## Inferring orbital levels and constraint forces from one Car–Parrinello step

A model trap in a gate oxide holds four electrons in two real, doubly occupied orbitals $\psi_1,\psi_2$. The orbitals are propagated by Car–Parrinello dynamics with orthonormality constraints, and the step prints two overlap matrices, from which the levels in the occupied space, the rotation rate, the multipliers and the fictitious kinetic energy can be inferred.

### Problem

The time step is $\Delta t=$ 0.12 fs and the fictitious mass is $\mu=$ 400 $\hbar^2/E_\mathrm h$. Let $\bar\psi_j$ be the orbitals after the step but before the constraint force has acted. The step prints

$$A_{ij}=\langle\bar\psi_i|\bar\psi_j\rangle,\qquad B_{ij}=\langle\psi_i(t)|\bar\psi_j\rangle .$$

The following values are made for this exercise and rounded to a unit $q=$ 0.00001 in the last decimal.

| Entry | $A$ | $B$ |
|---|---|---|
| 11 | 1.04162 | 1.02035 |
| 12 | −0.00364 | −0.01381 |
| 21 | −0.00364 | 0.01019 |
| 22 | 1.03270 | 1.01583 |

Infer

1. the two levels of the one-electron Hamiltonian in the occupied space,
2. the rate at which the orbitals rotate into each other,
3. the Lagrange multipliers of the constraint,
4. the fictitious kinetic energy at the half step,

each with the standard error caused by rounding. Take $\mu$ and $\Delta t$ as free of error.

### Equations of the step

Write the orbitals as columns, $\Psi=(\psi_1,\psi_2)$, so that orthonormality is $\Psi^\dagger\Psi=I$. With the fictitious kinetic energy $\mu\,\mathrm{tr}\,\dot\Psi^\dagger\dot\Psi$ and the constraint term $\mathrm{tr}[\Lambda(\Psi^\dagger\Psi-I)]$ in the Lagrangian, the orbital equation is

$$\mu\ddot\Psi=-2H\Psi+\Psi\Lambda,\qquad \Lambda=\Lambda^\dagger .$$

The factor 2 is the occupation, and $H$ is the Hermitian one-electron Hamiltonian at time $t$. In velocity Verlet form, with $V=\dot\Psi(t)$, the position step is

$$\Psi'=\bar\Psi+\Psi X,\qquad \bar\Psi=\Psi+\Delta t\,V-\frac{\Delta t^2}{\mu}H\Psi,\qquad X=\frac{\Delta t^2}{2\mu}\Lambda .$$

Here $\Psi=\Psi(t)$ and $\Psi'=\Psi(t+\Delta t)$. Inserting $\Psi'$ into $\Psi'^\dagger\Psi'=I$ gives

$$A+XB+B^\dagger X+X^2=I. \tag{1}$$

The two-step Verlet recursion leads to the same equation. There $\bar\Psi=2\Psi-\Psi(t-\Delta t)-(2\Delta t^2/\mu)H\Psi$ and $X=(\Delta t^2/\mu)\Lambda$. The data above belong to the velocity form.

**Velocity condition.** Differentiating the constraint in time requires $\Psi^\dagger V+V^\dagger\Psi=0$ at every step. Let $\bar V$ be the new velocity before its own constraint force acts, and set $V'=\bar V+\Psi'Y$ with Hermitian $Y$. Since $\Psi'^\dagger\Psi'=I$, the condition is linear in $Y$:

$$C+C^\dagger+2Y=0,\qquad Y=-\tfrac12(C+C^\dagger),\qquad C=\Psi'^\dagger\bar V .$$

This is the RATTLE velocity correction. The velocity $V$ that enters the present step has been corrected in this way, so $K=\Psi^\dagger V$ is anti-Hermitian.

### Levels and rotation rate from $B$

Projecting $\bar\Psi$ on $\Psi$ gives

$$B=I+\Delta t\,K-\frac{\Delta t^2}{\mu}h,\qquad h=\Psi^\dagger H\Psi .$$

For real orbitals $K$ is antisymmetric and $h$ is symmetric. The two parts of $B$ therefore separate:

$$h=\frac{\mu}{\Delta t^2}\Big[I-\tfrac12(B+B^{\mathrm T})\Big],\qquad \omega\equiv\langle\psi_2|\dot\psi_1\rangle=\frac{B_{21}-B_{12}}{2\Delta t}. \tag{2}$$

The energy scale is $\mu/\Delta t^2=$ 442 eV. The levels are the eigenvalues of $h$,

$$\varepsilon_\pm=\tfrac12(h_{11}+h_{22})\pm\sqrt{\tfrac14(h_{11}-h_{22})^2+h_{12}^2}.$$

They are $\varepsilon_-=$ -9.281 eV and $\varepsilon_+=$ -6.720 eV, relative to the energy zero of $H$. The rotation rate is $\omega=$ 0.10000 fs$^{-1}$.

### Multipliers from $A$ and $B$

**Iteration.** Equation (1) can be rearranged into the fixed-point form

$$X_{n+1}=\tfrac12\big[I-A+X_n(I-B)+(I-B^{\mathrm T})X_n-X_n^2\big],\qquad X_0=\tfrac12(I-A).$$

Let $M=B+X=\Psi^{\mathrm T}\Psi'$ be the overlap of successive orbitals, and let $E_n=X_n-X$. Subtracting the equation for the solution $X$ gives

$$E_{n+1}=\tfrac12\big[E_n(I-M)+(I-M^{\mathrm T})E_n-E_n^2\big],$$

and hence, in the Frobenius norm,

$$\|E_{n+1}\|\le\big(\|I-M\|+\tfrac12\|E_n\|\big)\|E_n\| .$$

The iteration converges if the bracket is below 1 at $n=0$, because the errors then decrease and the bracket does not grow. For a smooth trajectory $X=O(\Delta t^2)$ and $I-B=O(\Delta t)$, so $E_0=O(\Delta t^3)$, and each iteration gains at least one further power of $\Delta t$.

For the data, $\|I-M\|=$ 0.017. The errors are $\|E_0\|=$ 2.5 × 10⁻⁴, $\|E_1\|=$ 1.1 × 10⁻⁶ and $\|E_2\|=$ 1.3 × 10⁻⁸.

**Closed form for two real orbitals.** Completing the square in (1) gives

$$M^{\mathrm T}M=G,\qquad G=I-A+B^{\mathrm T}B .$$

For positive definite $G$ the polar decomposition is $M=RS$, with $S=\sqrt G$ and $R$ orthogonal. The wanted solution is the one connected to $M=I$ at $\Delta t\to0$, so $R$ is a rotation by an angle $\theta$ with $\cos\theta>0$:

$$R=\begin{pmatrix}\cos\theta&-\sin\theta\\ \sin\theta&\cos\theta\end{pmatrix}.$$

The Cayley–Hamilton theorem for $S$, with $S^2=G$, yields

$$\mathrm{tr}\,S=\sqrt{\mathrm{tr}\,G+2\sqrt{\det G}},\qquad S=\frac{G+\sqrt{\det G}\,I}{\mathrm{tr}\,S}.$$

The symmetry of $X$ fixes the angle. It requires $M_{21}-M_{12}=B_{21}-B_{12}\equiv b$, while direct multiplication gives $M_{21}-M_{12}=\sin\theta\,\mathrm{tr}\,S$. Therefore

$$\sin\theta=\frac{b}{\mathrm{tr}\,S},\qquad X=RS-B,\qquad \Lambda=\frac{2\mu}{\Delta t^2}X. \tag{3}$$

The data give $\Lambda_{11}=$ -18.241 eV, $\Lambda_{12}=$ 1.557 eV and $\Lambda_{22}=$ -14.331 eV. The iteration converges to the same matrix.

The data also pass a consistency test. The matrix $A-B^{\mathrm T}B$ contains the overlaps of those parts of $\bar\psi_1,\bar\psi_2$ that lie outside the occupied space at time $t$, so it cannot have a negative eigenvalue. Its smaller eigenvalue is 3.6 × 10⁻⁴.

### Fictitious kinetic energy

The half-step velocity is $V_{1/2}=(\Psi'-\Psi)/\Delta t$. Since $\Psi$ and $\Psi'$ are both orthonormal,

$$\mu V_{1/2}^{\mathrm T}V_{1/2}=\frac{\mu}{\Delta t^2}\,(2I-M-M^{\mathrm T})=2h-\Lambda .$$

The last step uses $M=B+X$ with (2) and (3), without an expansion in $\Delta t$. The multiplier matrix thus differs from $2h$ by the fictitious kinetic-energy matrix. Its trace is

$$T=\frac{2\mu}{\Delta t^2}(2-\tau),\qquad \tau=\mathrm{tr}\,M=\cos\theta\,\mathrm{tr}\,S=\sqrt{(\mathrm{tr}\,S)^2-b^2},$$

and the data give $T=$ 0.570 eV.

### How rounding errors carry through

Treat the seven printed numbers $A_{11},A_{12},A_{22},B_{11},B_{12},B_{21},B_{22}$ as having independent errors, uniform over one rounding unit. Each then has the standard deviation $\sigma=q/\sqrt{12}=$ 2.9 × 10⁻⁶. All errors below are of first order in $\sigma$.

**Levels.** Let $u$ be the normalised eigenvector of $h$ for one level. Then $\delta\varepsilon=u^{\mathrm T}\delta h\,u$, and (2) gives

$$\delta\varepsilon=-\frac{\mu}{\Delta t^2}\sum_{ij}u_iu_j\,\delta B_{ij},\qquad \sigma_\varepsilon=\frac{\mu\sigma}{\Delta t^2}\sqrt{\sum_{ij}u_i^2u_j^2}=\frac{\mu\sigma}{\Delta t^2}.$$

Both levels have the same error, whatever the mixing of the orbitals. For the two orthogonal eigenvectors $u,v$ the covariance is proportional to $(u^{\mathrm T}v)^2=0$, so the two errors are uncorrelated.

**Rotation rate.** Two independent errors enter the difference in (2), hence $\sigma_\omega=\sigma/(\sqrt2\,\Delta t)$.

**Multipliers.** Differentiating (1) gives a linear equation for $\delta X$:

$$\delta X\,M+M^{\mathrm T}\delta X=-(\delta A+X\,\delta B+\delta B^{\mathrm T}X).$$

With the columns of a matrix stacked into a vector, its solution is

$$\mathrm{vec}\,\delta X=-(M^{\mathrm T}\otimes I+I\otimes M^{\mathrm T})^{-1}\,\mathrm{vec}(\delta A+X\,\delta B+\delta B^{\mathrm T}X).$$

A unit error in each datum in turn gives seven sensitivities for each entry of $X$. The root of their summed squares, times $2\mu\sigma/\Delta t^2$, is the standard error of the corresponding entry of $\Lambda$.

**Kinetic energy.** From $S^2=G$ follows $\delta\,\mathrm{tr}\,S=\frac12\mathrm{tr}(S^{-1}\delta G)$. Inserting $\delta G=-\delta A+\delta B^{\mathrm T}B+B^{\mathrm T}\delta B$ gives

$$\delta\tau=\frac{\mathrm{tr}\,S}{\tau}\Big[-\tfrac12\mathrm{tr}(S^{-1}\delta A)+\mathrm{tr}(S^{-1}B^{\mathrm T}\delta B)\Big]-\frac b\tau(\delta B_{21}-\delta B_{12}).$$

The standard error $\sigma_T$ is $2\mu\sigma/\Delta t^2$ times the root of the summed squares of the seven coefficients. For $\Delta t\to0$ the coefficients of $A_{11},A_{22}$ tend to $-\frac12$, those of $B_{11},B_{22}$ tend to 1, and the others vanish. The sum of squares tends to $\frac52$, so $\sigma_T\to\sqrt{10}\,\mu\sigma/\Delta t^2$.

### Result

| Quantity | Value | Standard error |
|---|---|---|
| $\varepsilon_-$ (eV) | -9.281 | 0.0013 |
| $\varepsilon_+$ (eV) | -6.720 | 0.0013 |
| $\omega$ (fs$^{-1}$) | 0.10000 | 1.7 × 10⁻⁵ |
| $\Lambda_{11}$ (eV) | -18.241 | 0.0013 |
| $\Lambda_{12}$ (eV) | 1.557 | 0.0013 |
| $\Lambda_{22}$ (eV) | -14.331 | 0.0013 |
| $T$ (eV) | 0.570 | 0.0041 |

The relative error of $T$ is 0.72 %, against 0.019 % for $\varepsilon_+$. The kinetic energy is a small difference between $2\,\mathrm{tr}\,h$ and $\mathrm{tr}\,\Lambda$, and the absolute errors of these traces remain in it.

At fixed $\mu$ and a fixed number of printed decimals, $\sigma_\varepsilon$ grows as $\Delta t^{-2}$. Halving the time step therefore makes the error of the inferred levels four times as large, and two further binary digits in $B$ restore it.

The level error $\sigma_\varepsilon$ for the rounding unit $q=$ 0.00001 is compared with that for two further binary digits, $q=$ 2.50 × 10⁻⁶, as a function of $\Delta t$ at fixed $\mu=$ 400 $\hbar^2/E_\mathrm h$. At half the time step of the data, the finer rounding gives the error found above, 1.3 meV, whereas the original rounding gives 5.1 meV.

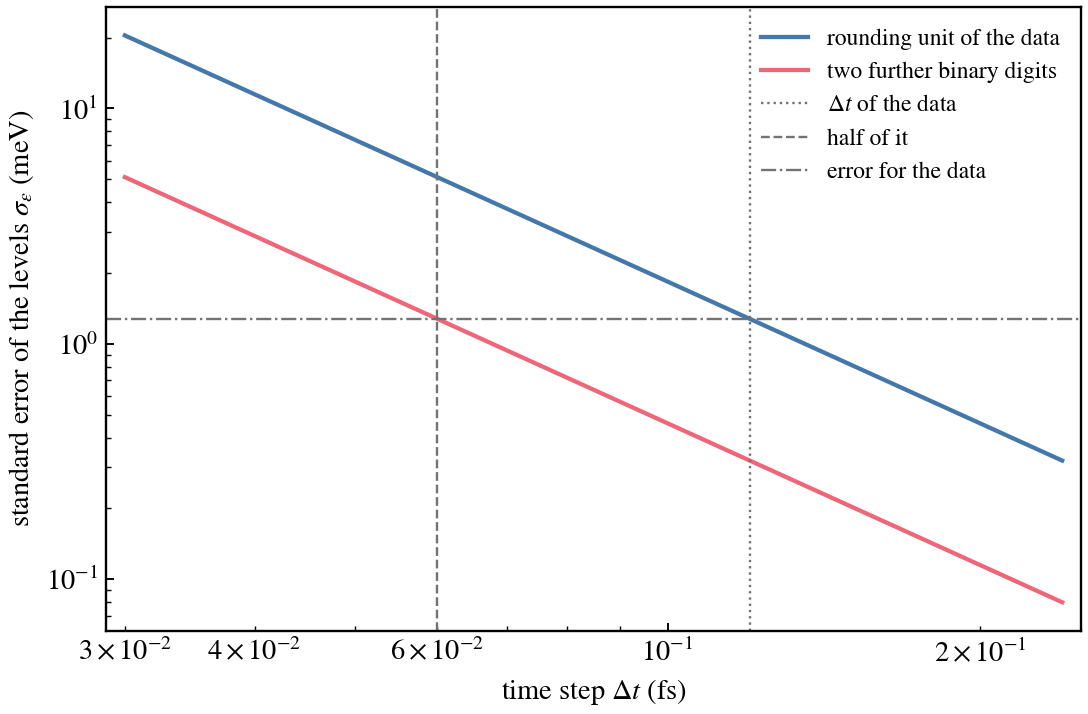

